# The free-mass spreading limit and the Salecker–Wigner clock bound

## 1. Premises and conventions

- **P1.** A body of mass $M$ moves along $x$, non-relativistically and with no force acting. Its centre of mass has the Hamiltonian $H=p^2/2M$, with $[x,p]=i\hbar$.
- **P2.** The state $\psi$ is normalised and has finite $\langle x^2\rangle$ and $\langle p^2\rangle$.
- **P3.** The body is prepared at $t=0$ and evolves freely until it is read, once, at some time in $[0,T]$. Spreads at different times refer to different runs with the same preparation.

Time $t$ is the laboratory parameter, not an operator. We use the Heisenberg picture, with $x\equiv x(0)$ and $p\equiv p(0)$.

For an observable $A$ put $\delta A=A-\langle A\rangle$. "Spread" means the standard deviation $\Delta A=\langle\delta A^2\rangle^{1/2}$. The initial second moments are

$$V_0=\langle\delta x^2\rangle,\qquad V_p=\langle\delta p^2\rangle,\qquad K=\tfrac12\langle\delta x\,\delta p+\delta p\,\delta x\rangle .$$

## 2. The uncertainty inequality

Let $A$ and $B$ be Hermitian with finite spreads. The Cauchy–Schwarz inequality for the vectors $\delta A\,\psi$ and $\delta B\,\psi$ reads

$$\Delta A^2\,\Delta B^2\ge|\langle\delta A\,\psi|\delta B\,\psi\rangle|^2=|\langle\delta A\,\delta B\rangle|^2 .$$

Split the product into two parts:

$$\delta A\,\delta B=\tfrac12(\delta A\,\delta B+\delta B\,\delta A)+\tfrac12[A,B].$$

The first part is Hermitian and has a real mean. The second is anti-Hermitian and has an imaginary mean. Their squared moduli therefore add:

$$\Delta A^2\,\Delta B^2\ge\tfrac14\langle\delta A\,\delta B+\delta B\,\delta A\rangle^2+\tfrac14|\langle[A,B]\rangle|^2 .\tag{1}$$

This is the Robertson–Schrödinger inequality. For $A=x$ and $B=p$ it gives

$$V_0V_p-K^2\ge\frac{\hbar^2}{4}.\tag{2}$$

## 3. Position at two times

From $[p^2,x]=p[p,x]+[p,x]p=-2i\hbar p$, the Heisenberg equations are

$$\dot x(t)=\frac{i}{\hbar}[H,x(t)]=\frac{p(t)}{M},\qquad \dot p(t)=\frac{i}{\hbar}[H,p(t)]=0 .$$

The momentum is constant, so

$$x(t)=x+\frac{p\,t}{M}.\tag{3}$$

Since $x$ commutes with itself,

$$[x(0),x(T)]=\frac{T}{M}[x,p]=\frac{i\hbar T}{M}.\tag{4}$$

The right side is a multiple of the identity, so its mean is the same in every state. Insert (4) in (1) and drop the non-negative first term:

$$\Delta x(0)\,\Delta x(T)\ge\frac{\hbar T}{2M}\equiv s^2 .\tag{5}$$

This defines the length $s=\sqrt{\hbar T/2M}$. A packet narrower than $s$ at one end of the interval is wider than $s$ at the other.

## 4. The spreading limit

Subtract the mean from (3), square and average. The variance $V(t)=\Delta x(t)^2$ is

$$V(t)=V_0+\frac{2K}{M}\,t+\frac{V_p}{M^2}\,t^2 .\tag{6}$$

The mean momentum has dropped out. The sign of $K$ fixes the initial slope: a packet with $K<0$ first contracts.

**Arbitrary state.** Define the largest spread during the run,

$$W=\max_{0\le t\le T}\Delta x(t).$$

By (2), $V_p>0$. Hence $V(t)$ is convex and takes its maximum at an end of the interval. The larger of two positive numbers is at least their geometric mean, so with (5)

$$W^2=\max\{V(0),V(T)\}\ge\Delta x(0)\,\Delta x(T)\ge s^2 .$$

This is the **free-mass spreading limit**:

$$W\ge\sqrt{\frac{\hbar T}{2M}}.\tag{7}$$

**State that does not contract.** Add the premise $K\ge0$. The linear term in (6) is then non-negative, and (2) gives $V_p\ge\hbar^2/4V_0$. Therefore

$$V(T)\ge V_0+\frac{s^4}{V_0}=2s^2+\left(\sqrt{V_0}-\frac{s^2}{\sqrt{V_0}}\right)^2\ge2s^2 ,$$

that is,

$$\Delta x(T)\ge\sqrt{\frac{\hbar T}{M}}\qquad(K\ge0).\tag{8}$$

Equality requires $K=0$, $V_0=s^2$ and equality in (2). Reducing $V_0$ below $s^2$ raises the least allowed momentum term by more than it lowers the initial variance.

## 5. States that reach the limits

**Conditions.** Multiply (6) at $t=T$ by $V_0$ and complete the square:

$$V(0)\,V(T)=\left(V_0+\frac{KT}{M}\right)^2+\frac{T^2}{M^2}\left(V_0V_p-K^2\right).\tag{9}$$

By (2) the last term is at least $s^4$. Equality in (5) thus needs equality in (2) together with $K=-MV_0/T$. Equality in (7) needs $V(0)=V(T)=s^2$ as well. These conditions fix all three moments:

$$V_0=\frac{\hbar T}{2M},\qquad K=-\frac{\hbar}{2},\qquad V_p=\frac{\hbar M}{T}.\tag{10}$$

**Construction.** Take a Gaussian with a quadratic phase, with $\sigma>0$ and real $\kappa$ and $p_0$:

$$\psi(x)=(2\pi\sigma^2)^{-1/4}\exp\left[-\frac{(1-i\kappa)\,x^2}{4\sigma^2}+\frac{ip_0x}{\hbar}\right].$$

The density $|\psi|^2$ is a normal distribution with mean $0$ and variance $\sigma^2$. Differentiation gives

$$\left(-i\hbar\,\partial_x-p_0\right)\psi=\frac{\hbar(\kappa+i)}{2\sigma^2}\,x\,\psi .$$

The scalar product of this vector with $\psi$ vanishes, so $\langle p\rangle=p_0$. The real part of its scalar product with $x\psi$ is $K$, and its squared norm is $V_p$:

$$V_0=\sigma^2,\qquad K=\frac{\hbar\kappa}{2},\qquad V_p=\frac{\hbar^2(1+\kappa^2)}{4\sigma^2}.$$

These moments give equality in (2) for every $\sigma$ and $\kappa$. Inserting them in (6),

$$V(t)=\sigma^2\left[(1+\kappa\theta)^2+\theta^2\right],\qquad\theta=\frac{\hbar t}{2M\sigma^2}.\tag{11}$$

At $t=T$ we have $\theta=s^2/\sigma^2$. Three choices follow.

**(a) Optimal packet:** $\sigma=s$, $\kappa=-1$. The moments are those of (10), and

$$V(t)=\frac{s^2}{2}\left[1+\left(\frac{2t}{T}-1\right)^2\right].$$

The spread falls from $s$ to $s/\sqrt2$ at mid-run and returns to $s$. Thus $W=s$, and the constant in (7) cannot be raised.

**(b) Best uncorrelated packet:** $\sigma=s$, $\kappa=0$. Then $V(t)=s^2(1+t^2/T^2)$, which reaches (8) at $t=T$.

**(c) Packet aimed at the end of the run:** any $\sigma$, with $\kappa=-\sigma^2/s^2$. Then $\Delta x(T)=s^2/\sigma$, which gives equality in (5). The final spread falls below that of (8) once $\sigma>s/\sqrt2$, so (8) needs its premise $K\ge0$. For $\sigma>s$ the maximum is $W=\sigma$, in agreement with (7).

## 6. The clock bound

Let the body be a clock. Two further premises define its reading.

- **P4.** The clock signals the time $t$ by a light pulse sent along $x$ to a detector at a fixed, sharp position $X$ ahead of it. The arrival time is modelled by
$$t_{\rm arr}=t+\frac{X-x(t)}{c}+\epsilon ,$$
where $\epsilon$ is the timing error of the internal mechanism, uncorrelated with $x(t)$.
- **P5.** The clock has resolution $\tau$ over the running time $T$ if $\Delta t_{\rm arr}\le\tau$ for every choice of $t$ in $[0,T]$.

The mean delay is fixed by the preparation and can be subtracted. The fluctuation about it remains. Variances of uncorrelated terms add, so

$$\Delta t_{\rm arr}^2=\frac{V(t)}{c^2}+\Delta\epsilon^2\ge\frac{V(t)}{c^2}.$$

P5 therefore demands $\Delta x(t)\le c\tau$ throughout the run, or $W\le c\tau$. Combining this with (7),

$$\frac{\hbar T}{2M}\le W^2\le c^2\tau^2 .$$

Solving for the mass gives the **Salecker–Wigner bound**, valid under P1–P5:

$$\boxed{\,M\ge\frac{\hbar T}{2c^2\tau^2}\,}\tag{12}$$

Packet (a) with $\Delta\epsilon=0$ attains it. Halving $\tau$ quadruples the least mass, and doubling $T$ doubles it. For a given mass, (12) bounds the resolution or the running time:

$$\tau\ge\tau_{\min}=\frac{s}{c}=\sqrt{\frac{\hbar T}{2Mc^2}},\qquad T\le T_{\max}=\frac{2Mc^2\tau^2}{\hbar}.\tag{13}$$

**Dependence on convention and preparation.** If the width is defined as $k\,\Delta x$ and is required to stay below $c\tau$, then $\tau$ is replaced by $\tau/k$ and the right side of (12) is multiplied by $k^2$. If the standard deviation is kept but the preparation is restricted to $K\ge0$, then (8) replaces (7) and $M\ge\hbar T/c^2\tau^2$.

**Consistency with P1.** By (10), packet (a) has the velocity spread

$$\Delta v=\frac{\sqrt{V_p}}{M}=\sqrt{\frac{\hbar}{MT}},\qquad\frac{\Delta v}{c}=\sqrt2\,\frac{\tau_{\min}}{T}.\tag{14}$$

For this packet the non-relativistic premise means $\tau_{\min}\ll T$, together with $|v|\ll c$ for the mean velocity $v=\langle p\rangle/M$.

**The flight as a pointer.** Replace P4 by a different reading: for $v>0$, infer the time from the position through $t_{\rm est}=[x(t)-\langle x(0)\rangle]/v$. By (3) its mean is $t$ and its spread is $\Delta x(t)/v$. By (7), a resolution $\tau$ kept over the whole run then obeys

$$\tau\ge\tau_{\rm ptr}=\frac{s}{v}=\frac{c}{v}\,\tau_{\min}.\tag{15}$$

## 7. Illustration: $\mathrm{C}_{60}$ in free flight

Model the molecule as a free mass of 60 carbon atoms of 12 amu each, so that $M$ = 720 amu = 1.20 × 10⁻²⁴ kg. It flies a distance $L$ = 1 m at an assumed mean speed $v$ = 200 m/s and carries an assumed ideal internal clock, $\Delta\epsilon=0$. The results are those of this model.

The running time is $T=L/v$ = 5 ms. The spreading limit (7) is $s$ = 470 nm. Equation (11) gives the spreads along the flight direction:

| Packet | $\Delta x(0)$ / nm | $\Delta x(T/2)$ / nm | $\Delta x(T)$ / nm |
|---|---|---|---|
| (a) $\sigma=s$, $\kappa=-1$ | 470 | 332 | 470 |
| (b) $\sigma=s$, $\kappa=0$ | 470 | 525 | 664 |
| (c) $\sigma=2s$, $\kappa=-4$ | 939 | 484 | 235 |

Packet (c) ends narrowest, but packet (a) has the smallest maximum. By (14) its velocity spread is 0.133 mm/s. The ratios $\Delta v/c$ = 4.43 × 10⁻¹³ and $v/c$ = 6.67 × 10⁻⁷ are both far below 1, as P1 requires.

The spreading limit (7) bounds the largest spread during the run, not the spread at each instant. The plot shows $\Delta x(t)$ from (11) for the three packets, with $M$ = 720 amu and $T$ = 5 ms, against the line $s$ = 470 nm. Packet (b) rises above the line from the start and packet (c) ends below it only by starting above it, while packet (a) touches it at both ends and stays below it in between.

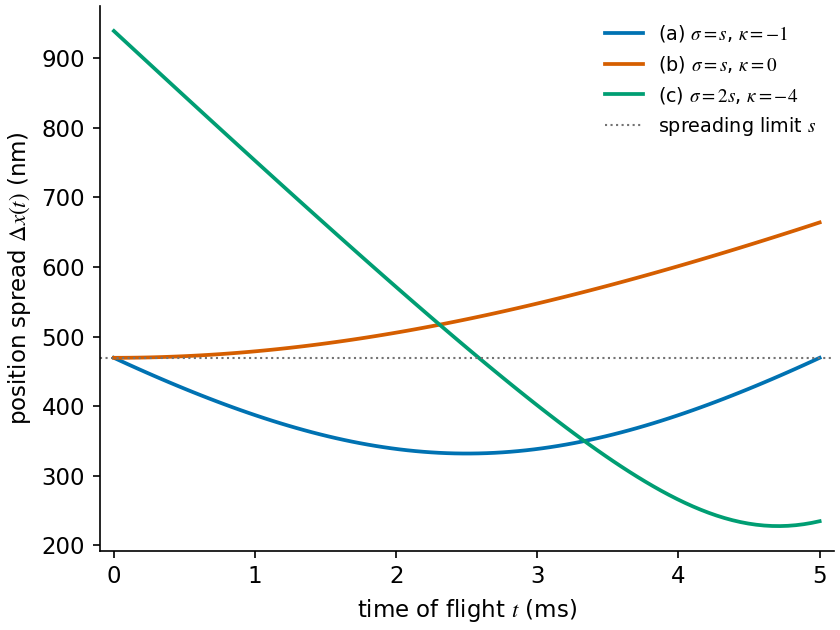

Read by a light signal, the molecule can keep at best the resolution $\tau_{\min}$ = 1.57 fs over the flight, by (13). Used as its own pointer, it can keep at best $\tau_{\rm ptr}$ = 2.35 ns, by (15).

Now demand $\tau$ = 1 fs with the light signal. The spread must stay below $c\tau$ = 300 nm, which is less than $s$. The bound (12) asks for a mass of at least 1770 amu, or 2.45 times that of the molecule, so no preparation meets the demand over the full flight. By (13) the molecule can keep this resolution for at most $T_{\max}$ = 2.04 ms, which corresponds to 0.408 m of its path.